The Bennett–Chandler factorisation of a bimolecular ring-polymer rate

Premises and notation

An atom A reacts with a diatomic molecule BC in a dilute gas at temperature T, and β = 1/(k_B T). The three nuclei are distinguishable, have masses m_i (i = A, B, C) and move on a single potential energy surface V. Ring-polymer molecular dynamics (RPMD) replaces each nucleus by a ring of n beads with positions r_ij and momenta p_ij, where j = 1, …, n and bead n + 1 is bead 1. The beads follow Hamilton's equations for

H_n = Σ_i Σ_j [ |p_ij|²/(2m_i) + ½ m_i ω_n² |r_ij − r_i,j+1|² ] + Σ_j V(r_Aj, r_Bj, r_Cj),   (1)

with ω_n = n/(βħ). A phase point carries the weight exp(−βH_n/n).

The centroid of nucleus i is q_i = (1/n) Σ_j r_ij. The vector d points from the centre of mass of q_B and q_C to q_A, and its length is ρ. The bracket ⟨O⟩ is the weighted phase-space integral of a quantity O at a fixed overall centre of mass, normalised so that separated reactants have unit probability density in d. A flux computed with this bracket has the dimension of volume per time.

A dividing surface is the set s = 0, where s is a function of the centroids that is negative for separated reactants, is positive for separated products, and has a nonzero gradient on the surface. Let h be the unit step function, ṡ the time derivative of s at time zero, and s_t the value of s a time t later. The flux–side correlation function and the RPMD rate coefficient are defined by

C_fs(t) = ⟨δ(s) ṡ h(s_t)⟩,   k_RPMD = limit of C_fs(t) as t → ∞.   (2)

Problem 1. The flux at the first instant

Reduce k_Q[s], the limit of C_fs(t) as t → 0 from above, to an average over positions. Show that it does not change when s is multiplied by a smooth positive function λ of the centroids.

Solution. On the surface s_t = ṡt to first order in t, so h(s_t) tends to h(ṡ). Thus k_Q is the one-way flux through the surface, and we need the distribution of ṡ.

Stop and predict: does the spread of a centroid velocity depend on the number of beads?

Under the weight exp(−βH_n/n), each Cartesian component of p_ij is an independent Gaussian variable with zero mean and variance n m_i/β. The centroid velocity is Σ_j p_ij/(n m_i), so each of its components has the variance n(n m_i/β)/(n m_i)² = 1/(βm_i). The bead number has cancelled.

At fixed positions ṡ is a linear combination of the centroid velocities, with the gradients ∇_i s with respect to q_i as coefficients. It is therefore Gaussian with variance g/β, where

g[s] = Σ_i |∇_i s|²/m_i   (3)

is called the metric of s. The mean of ṡ h(ṡ) is the integral of v (β/(2πg))^(1/2) exp(−βv²/(2g)) over v from 0 to ∞, which equals (g/(2πβ))^(1/2). Hence

k_Q[s] = (2πβ)^(−1/2) ⟨δ(s) g^(1/2)⟩.   (4)

This is the centroid quantum transition-state rate coefficient of the surface. If s becomes λs, the gradient on the surface is multiplied by λ, because the term s∇λ vanishes there. So g^(1/2) gains a factor λ while δ(s) gains a factor 1/λ, and k_Q is unchanged.

Problem 2. A surface on which the flux is known

In the reactant arrangement, with BC bound, take s₀ = R − ρ. Assume that R is so large that A and BC do not interact at this distance. Evaluate k_Q[s₀].

Solution. Shifting all beads of A by the same vector changes neither the spring energy nor, without interaction, the potential energy. The density of d is therefore uniform near the sphere, and by our normalisation it equals 1. This gives ⟨δ(s₀)⟩ = 4πR².

Stop and predict: which mass will appear in the metric?

The gradient of ρ has length 1 with respect to q_A, length m_B/(m_B + m_C) with respect to q_B, and length m_C/(m_B + m_C) with respect to q_C. Equation (3) gives

g[s₀] = 1/m_A + (m_B + m_C)/(m_B + m_C)² = 1/μ,

where μ = m_A(m_B + m_C)/(m_A + m_B + m_C) is the reduced mass of the collision. Equation (4) becomes

k_Q[s₀] = k_coll = 4πR² (2πβμ)^(−1/2).   (5)

This equals the cross-section πR² times the Maxwell mean relative speed (8/(πβμ))^(1/2). It is the classical collision flux for every n, and it does not contain ħ.

Problem 3. Carrying the flux inward

Let s₁ = 0 be a dividing surface in the interaction region that does not meet the sphere, so that s₀ > 0 > s₁ between the two. Express k_Q[s₁]/k_Q[s₀] through a potential of mean force.

Solution. The coordinate ξ = s₀/(s₀ − s₁) runs from 0 on the sphere to 1 on the inner surface. Its density at the value z is P(z) = ⟨δ(ξ − z)⟩, and the plain centroid potential of mean force is w(z) = −(1/β) ln P(z). Logarithms are taken in a fixed system of units, which adds a constant that cancels in differences.

Stop and predict: is the ratio of the fluxes equal to P(1)/P(0)?

Equation (4) weights each configuration with g^(1/2), which P leaves out. Define the conditional average ⟨O⟩_z = ⟨δ(ξ − z) O⟩/P(z) and the potential of mean force with its metric correction,

W(z) = w(z) − (1/β) ln ⟨g[ξ]^(1/2)⟩_z.   (6)

Then (4) reads k_Q[ξ − z] = (2πβ)^(−1/2) exp(−βW(z)). Now ξ = λs₀ and ξ − 1 = λs₁ with the same positive function λ = 1/(s₀ − s₁). By Problem 1 the fluxes at z = 0 and z = 1 are k_Q[s₀] and k_Q[s₁]. Writing W(s₀) and W(s₁) for the values of W on these two surfaces, and ΔW = W(s₁) − W(s₀), we obtain

k_Q[s₁]/k_Q[s₀] = exp(−βΔW).   (7)

To see the correction at work, take non-interacting reactants, a smaller sphere of radius R′ as the inner surface, and a coordinate linear in ρ², namely ξ = (R² − ρ²)/(R² − R′²). The density P = 4πρ²/|dξ/dρ| is proportional to ρ, and so is g^(1/2). The plain potential w would give the ratio R′/R. The corrected potential W gives (R′/R)², as (5) requires.

Problem 4. What later crossings do

Define the transmission coefficient κ(t) = C_fs(t)/k_Q[s₁], with C_fs taken at the surface s₁ = 0. Assume that, apart from a set of zero weight, each trajectory comes from separated reactants or separated products, ends as one of the two, and crosses the surface a finite number of times. Show that κ(t) has a limit between 0 and 1, and that k_RPMD does not depend on the dividing surface.

Solution. Along each trajectory h(s_t) settles to 1 if it ends as products and to 0 otherwise. The integrand of (2) is bounded in magnitude by δ(s)|ṡ|, whose bracket is 2k_Q. By dominated convergence C_fs(t) has a limit. From here on t_p denotes a time on this plateau, and κ(t_p) means the limiting value.

Follow a thin bundle of neighbouring trajectories. By Liouville's theorem the same phase-space volume passes per unit time through each cross-section of the bundle, and the weight is constant along it because H_n is conserved. Each crossing of the surface therefore carries the same weighted flux J. The factor ṡ in (2) counts a forward crossing as +J and a backward crossing as −J.

Stop and predict: a bundle starts as reactants, crosses forward, backward and forward again, and ends as products. What does it add to k_Q, and what to k_RPMD?

It adds 2J to k_Q, which counts the forward crossings, and J − J + J = J to k_RPMD. In general there are three cases.

A bundle that ends as reactants adds nothing to k_RPMD, since its step function settles to 0.

A bundle that starts and ends as products crosses equally often in both directions, and its contributions cancel.

A bundle that starts as reactants and ends as products has one more forward than backward crossing, and it adds J.

So k_RPMD is the total flux of the bundles that lead from reactants to products. This description does not mention the surface, so k_RPMD is independent of it. The flux is not negative, and each such bundle adds at least J to k_Q. Therefore

0 ≤ κ(t_p) ≤ 1.   (8)

Problem 5. The factorisation

Assemble k_RPMD from the preceding results, and find how its factors respond to a change of R or of the inner surface.

Solution. Multiply and divide by the two one-way fluxes:

k_RPMD = (k_RPMD/k_Q[s₁]) × k_Q[s₀] × (k_Q[s₁]/k_Q[s₀]).

The first factor is κ(t_p), the second is (5) and the third is (7). Under the premises of Problems 2 to 4,

k_RPMD = κ(t_p) · 4πR² (2πβμ)^(−1/2) · exp{−β[W(s₁) − W(s₀)]},   0 ≤ κ(t_p) ≤ 1.   (9)

This is the Bennett–Chandler factorisation for a bimolecular reaction. It consists of a dynamical factor from trajectories started on the inner surface, a classical collision flux, and a ratio of equilibrium averages.

Stop and predict: doubling R multiplies the collision flux by 4. What happens to the rate?

Since exp(−βW(s₀)) is proportional to k_coll, doubling R lowers W(s₀) by (1/β) ln 4. The exponential in (9) falls by a factor 4, and the rate stays the same. Moving the inner surface changes W(s₁), but by Problem 4 it leaves the product κ(t_p) exp(−βW(s₁)) unchanged. Among a family of dividing surfaces, the one with the highest W thus has the largest κ(t_p) and gives the lowest upper bound k_Q on k_RPMD.

Problem 6. What the ring adds to a harmonic mode

A mass-weighted coordinate Q has the potential ½ω²Q². Find the motion of its centroid and the factor by which the other ring modes change the centroid density, relative to a free ring, as n → ∞. Repeat for the barrier −½ω_u²Q².

Solution. An orthogonal Fourier transformation over the bead index turns (1) into independent oscillators l = 0, …, n − 1. Their squared frequencies are ω² + Ω_l², where Ω_l = 2ω_n sin(πl/n).

The mode l = 0 is √n times the centroid, and its energy is n times the classical energy E of the centroid. The centroid therefore obeys Newton's equation in the given potential and has the classical weight exp(−βE).

The Gaussian integral over each other mode is inversely proportional to its frequency. Relative to a free ring these modes give the product of (1 + ω²/Ω_l²)^(−1/2) over l = 1, …, n − 1. The modes l and n − l have equal frequencies, and at fixed l the frequency Ω_l tends to 2πl/(βħ). With χ = βħω/2, Euler's product for the hyperbolic sine gives the ring factor

F(ω) = Π_(l ≥ 1) [1 + χ²/(πl)²]^(−1) = χ/sinh χ.   (10)

Stop and predict: does the ring raise or lower the centroid density on top of a barrier?

For the barrier, replace ω² by −ω_u². The Gaussian integrals converge if the lowest Ω_l exceeds ω_u, and Euler's product for the sine gives

F_u = χ_u/sin χ_u,   provided that χ_u = βħω_u/2 < π.   (11)

So F_u > 1, and the ring raises the density on a barrier. In a stable mode it lowers the density, since F = 2χ exp(−χ)/(1 − exp(−2χ)) < 1 contains the Boltzmann factor exp(−χ) of the zero-point energy ħω/2. A mode of zero frequency has F = 1.

Problem 7. A model saddle and its frequencies

Let m_B = m_C. The free molecule has the potential ½f₀(r − r₀)², where r is its bond length. There are two equivalent collinear saddle points, A–B–C and A–C–B. At the first, the distances r₁ from A to B and r₂ from B to C both equal r‡. Put x = r₂ − r₁ and y = r₁ + r₂ − 2r‡, and let φ be the angle by which the chain departs from a straight line. Near this saddle the model potential is

V = V‡ − ½f_x x² + ½f_y y² + ½f_φ φ²,

with positive constants. In the model, stretching is uncoupled from bending and rotation, and volume elements, metrics and ring factors take their values at the saddle or at the minimum of the molecule. Find the frequencies.

Solution. With positions X_A < X_B < X_C along the axis, x = X_A − 2X_B + X_C and y = X_C − X_A − 2r‡. Summing products of their derivatives over the nuclei with the weights 1/m_i, as in (3), gives

g_xx = 1/m_A + 4/m_B + 1/m_C,   g_yy = 1/m_A + 1/m_C,   g_xy = 1/m_C − 1/m_A.   (12)

Newton's equations for the two stretches become

d²x/dt² = g_xx f_x x − g_xy f_y y,
d²y/dt² = g_xy f_x x − g_yy f_y y.

Stop and predict: the potential has no term in xy. Is x then a normal coordinate?

It is one if g_xy = 0, that is, if m_A = m_C. Otherwise the masses couple x to y. The squared frequencies of the coupled system are ω_s² for the stable stretch and −ω_u² for the unstable one. With G = g_xx g_yy − g_xy², the trace and the determinant of the system give

ω_s² − ω_u² = g_yy f_y − g_xx f_x,   ω_s² ω_u² = G f_x f_y.   (13)

If τ denotes the right side of the first equation, then ω_s² and ω_u² are ½[(τ² + 4G f_x f_y)^(1/2) ± τ], with the plus sign for ω_s².

Each of the two components of the bend is the same combination of transverse displacements as x is of axial ones, divided by r‡. The doubly degenerate bend and the free molecule therefore have

ω_φ² = g_xx f_φ/r‡²,   ω₀² = f₀(1/m_B + 1/m_C).   (14)

Problem 8. The free-energy factor of the model

Take s₁ = x, evaluated at the centroids, near the first saddle, and its counterpart with B and C exchanged near the second. Find exp(−βΔW) for n → ∞, extending all Gaussian integrals over their full range.

Solution. By Problem 6 the centroids have the classical Boltzmann weight times one ring factor per vibration. Translations and rotations have zero frequency and contribute factors of 1. The normalisation of the free rings is the same at the saddle and for the reactants, and it cancels.

The change of variables from d and the BC bond vector to the two bond vectors has unit Jacobian. Near the saddle the volume element is r‡⁴ dr₁ dr₂, times 4π for the direction of the axis, times 2πφ dφ for the bend. Also dr₁ dr₂ = ½ dx dy. The delta function removes the integral over x, the integral over y gives (2π/(βf_y))^(1/2), and the bend gives 2π/(βf_φ). One saddle thus contributes

2πr‡⁴ (2π/(βf_y))^(1/2) (2π/(βf_φ)) F(ω_s) F(ω_φ)² F_u exp(−βV‡).

The normalisation of the bracket divides this by the reactant integral per unit volume of d, which is 4πr₀² (2π/(βf₀))^(1/2) F(ω₀). Adding the two saddles gives

⟨δ(s₁)⟩ = [2πr‡⁴/(βf_φ r₀²)] (f₀/f_y)^(1/2) Φ exp(−βV‡),   (15)

where Φ = F(ω_s) F(ω_φ)² F_u/F(ω₀) collects the ring factors.

Stop and predict: this is an area, to be compared with 4πR². Which factor is still missing?

The metrics differ, being g_xx on the inner surface and 1/μ on the sphere. Equations (4), (5) and (7) give

exp(−βΔW) = (g_xx μ)^(1/2) [r‡⁴/(2βf_φ r₀² R²)] (f₀/f_y)^(1/2) Φ exp(−βV‡).   (16)

Problem 9. The transmission coefficient of the model

Assume that a trajectory which leaves the saddle along the unstable mode does not return. Find κ(t_p) for the surface x = 0, and then k_RPMD.

Solution. By Problem 6 the centroids move classically and independently of the other ring modes. Let Q_u and Q_s be their mass-weighted normal coordinates, with initial velocities v_u and v_s. The gradient of x in these coordinates has the squared length g_xx, so

x = g_xx^(1/2) (Q_u cos θ + Q_s sin θ)

for some angle θ, and we choose the sign of Q_u so that cos θ > 0. Points on the surface have Q_u = −ζ sin θ and Q_s = ζ cos θ, where ζ is the mass-weighted distance along it. Their potential energy above V‡ is ½ω_c²ζ², with ω_c² = ω_s² cos²θ − ω_u² sin²θ.

Thus ω_c is the frequency of vibration with x held at zero. The mass of y under this constraint is the yy element of the inverse of the matrix (12), which is g_xx/G. Hence

ω_c² = G f_y/g_xx.   (17)

Stop and predict: which combination of initial values decides on which side a trajectory ends?

The coordinate Q_s stays bounded, while Q_u(t) = Q_u cosh(ω_u t) + (v_u/ω_u) sinh(ω_u t). The final side is therefore fixed by the sign of η = v_u + ω_u Q_u. The initial velocity across the surface is proportional to v = v_u cos θ + v_s sin θ, and κ(t_p) is the mean of v h(η) divided by the mean of v h(v).

On the surface v_u, v_s and ζ are independent Gaussian variables with zero mean and variances 1/β, 1/β and 1/(βω_c²). The variances σ_v² and σ_η² and the covariance follow:

σ_v² = 1/β,
σ_η² = (1 + ω_u² sin²θ/ω_c²)/β = ω_s² cos²θ/(βω_c²),
cov(v, η) = (cos θ)/β.

The correlation coefficient is γ = cov(v, η)/(σ_v σ_η) = ω_c/ω_s. For jointly Gaussian variables with zero mean, the mean of v at given η is γσ_v η/σ_η. The mean of v h(η) is then γσ_v/√(2π), and the mean of v h(v) is σ_v/√(2π). Their ratio is

κ(t_p) = ω_c/ω_s.   (18)

This is independent of temperature, and it obeys (8) because ω_c² = ω_s² − (ω_s² + ω_u²) sin²θ. The one-way flux through a surface at an angle θ for which ω_c² > 0 is proportional to the Gaussian integral over ζ, and so to 1/ω_c. Its product with (18) is the same for all such angles, as Problem 4 requires.

Equations (13), (17) and (18) give κ(t_p) g_xx^(1/2) = ω_u/f_x^(1/2). Inserting this and (16) into (9), we find that R and μ cancel:

k_RPMD = ω_u (2π/(βf_x))^(1/2) [r‡⁴/(βf_φ r₀²)] (f₀/f_y)^(1/2) Φ exp(−βV‡).   (19)

Problem 10. Mu + H₂ and D + H₂ from 200 to 1000 K

Let B and C be hydrogen atoms of mass 1.008 amu. Let A be muonium (Mu, 0.114 amu) or deuterium (D, 2.014 amu), both moving on the same model potential. Its assumed parameters are

V‡ = 0.4 eV, r‡ = 0.95 Å, r₀ = 0.75 Å,
f₀ = 570 N/m, f_x = 3 N/m, f_y = 120 N/m, f_φ = 0.4 eV/rad²,

and the interaction is assumed to vanish at R = 10 Å. The value of f_x is chosen to make the barrier broad enough for the condition in (11) to hold down to 200 K. All results below belong to this model and are not data for the real reactions. Evaluate the three factors of (9), and find which of them decides the isotope effect.

Solution. The free molecule has ħω₀ = 543 meV. Equations (12) to (14), (17) and (18) give the quantities that do not depend on temperature.

Quantity | Mu + H₂ | D + H₂
μ (amu) | 0.108 | 1.01
ħω_s (meV) | 549 | 216
ħω_c (meV) | 410 | 213
ħω_u (meV) | 77.4 | 64.4
ħω_φ (meV) | 160 | 101
(g_xx μ)^(1/2) | 1.22 | 2.34
κ(t_p) | 0.746 | 0.986

The condition in (11) reads T > ħω_u/(2πk_B). This limit is 143 K for Mu and 119 K for D, so the condition holds over the whole range. Muonium has the larger coupling g_xy²/(g_xx g_yy), 0.451 against 0.0302, and the smaller transmission coefficient.

Stop and predict: by (5), the collision flux of Mu is 3.06 times that of D at each temperature. Which atom reacts faster?

Equations (5), (16) and (9) give the following values, with k_coll and k_RPMD in cm³/s per reactant pair.

Mu + H₂
T (K) | k_coll | ΔW (eV) | exp(−βΔW) | k_RPMD
200 | 1.97 × 10⁻⁸ | 0.589 | 1.40 × 10⁻¹⁵ | 2.06 × 10⁻²³
300 | 2.41 × 10⁻⁸ | 0.630 | 2.59 × 10⁻¹¹ | 4.65 × 10⁻¹⁹
500 | 3.11 × 10⁻⁸ | 0.707 | 7.45 × 10⁻⁸ | 1.73 × 10⁻¹⁵
1000 | 4.40 × 10⁻⁸ | 0.896 | 3.06 × 10⁻⁵ | 1.01 × 10⁻¹²

D + H₂
T (K) | k_coll | ΔW (eV) | exp(−βΔW) | k_RPMD
200 | 6.44 × 10⁻⁹ | 0.391 | 1.38 × 10⁻¹⁰ | 8.79 × 10⁻¹⁹
300 | 7.89 × 10⁻⁹ | 0.438 | 4.33 × 10⁻⁸ | 3.37 × 10⁻¹⁶
500 | 1.02 × 10⁻⁸ | 0.528 | 4.72 × 10⁻⁶ | 4.74 × 10⁻¹⁴
1000 | 1.44 × 10⁻⁸ | 0.733 | 2.03 × 10⁻⁴ | 2.88 × 10⁻¹²

Deuterium reacts faster at all four temperatures. The ratio k_Mu/k_D of the RPMD rate coefficients is 2.34 × 10⁻⁵ at 200 K, 0.00138 at 300 K, 0.0365 at 500 K and 0.349 at 1000 K. The collision flux and the transmission coefficient together favour Mu by a factor of 2.31, so it is the free-energy factor that reverses the order.

Stop and predict: would the order also be reversed with a single bead?

With n = 1 there are no further ring modes, and Φ = 1. Equation (19) gives in general

k_Mu/k_D = (ω_u,Mu/ω_u,D) (Φ_Mu/Φ_D).   (20)

With one bead the ratio is therefore 1.20, and Mu is the faster atom. The reversal comes from the ring factors, among which F(ω₀) is common to both reactions and cancels.

At 200 K the barrier factor F_u favours Mu further, by 1.47. The stable modes act in the opposite direction: their zero-point energy at the saddle, ½ħ(ω_s + 2ω_φ), is higher for Mu by 225 meV, and the ratio of the products F(ω_s) F(ω_φ)² for Mu and D is 1.33 × 10⁻⁵. Multiplying the one-bead ratio by these two ring contributions gives the model's isotope ratio at 200 K, k_Mu/k_D = 2.34 × 10⁻⁵.

The plot below follows the ratio (20) from 200 to 1000 K on the same model potential, with one bead, with the barrier factor F_u as the only ring factor, and with all ring factors. The one-bead ratio stays at 1.20, and F_u raises it only modestly, most at low temperature. The stable modes bring the full ratio below 1 over the whole range, and their effect weakens on heating, so that the ratio climbs from 2.34 × 10⁻⁵ to 0.349.

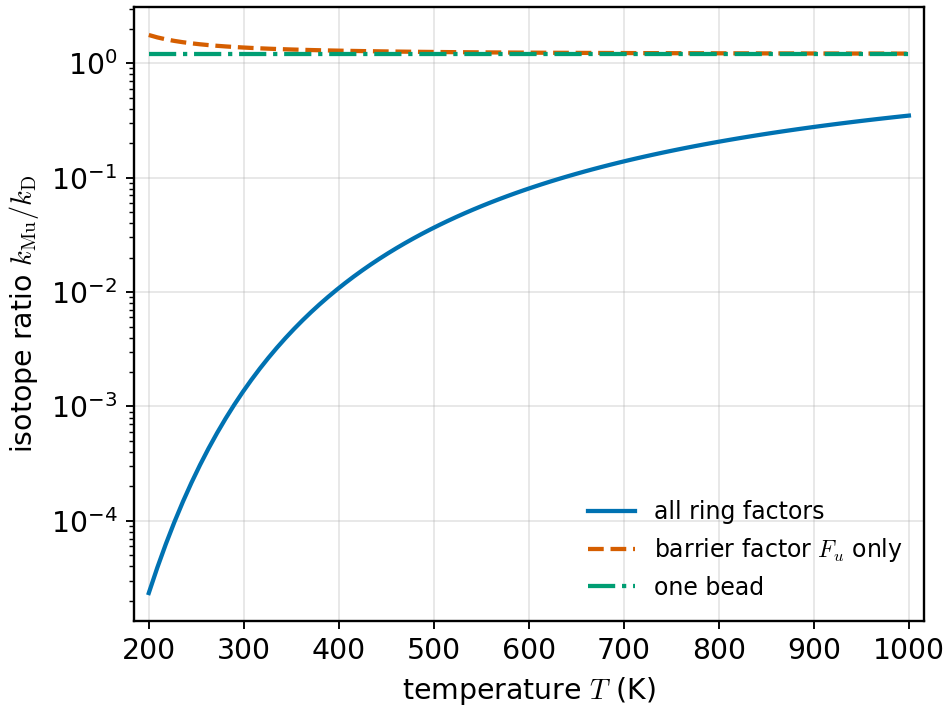

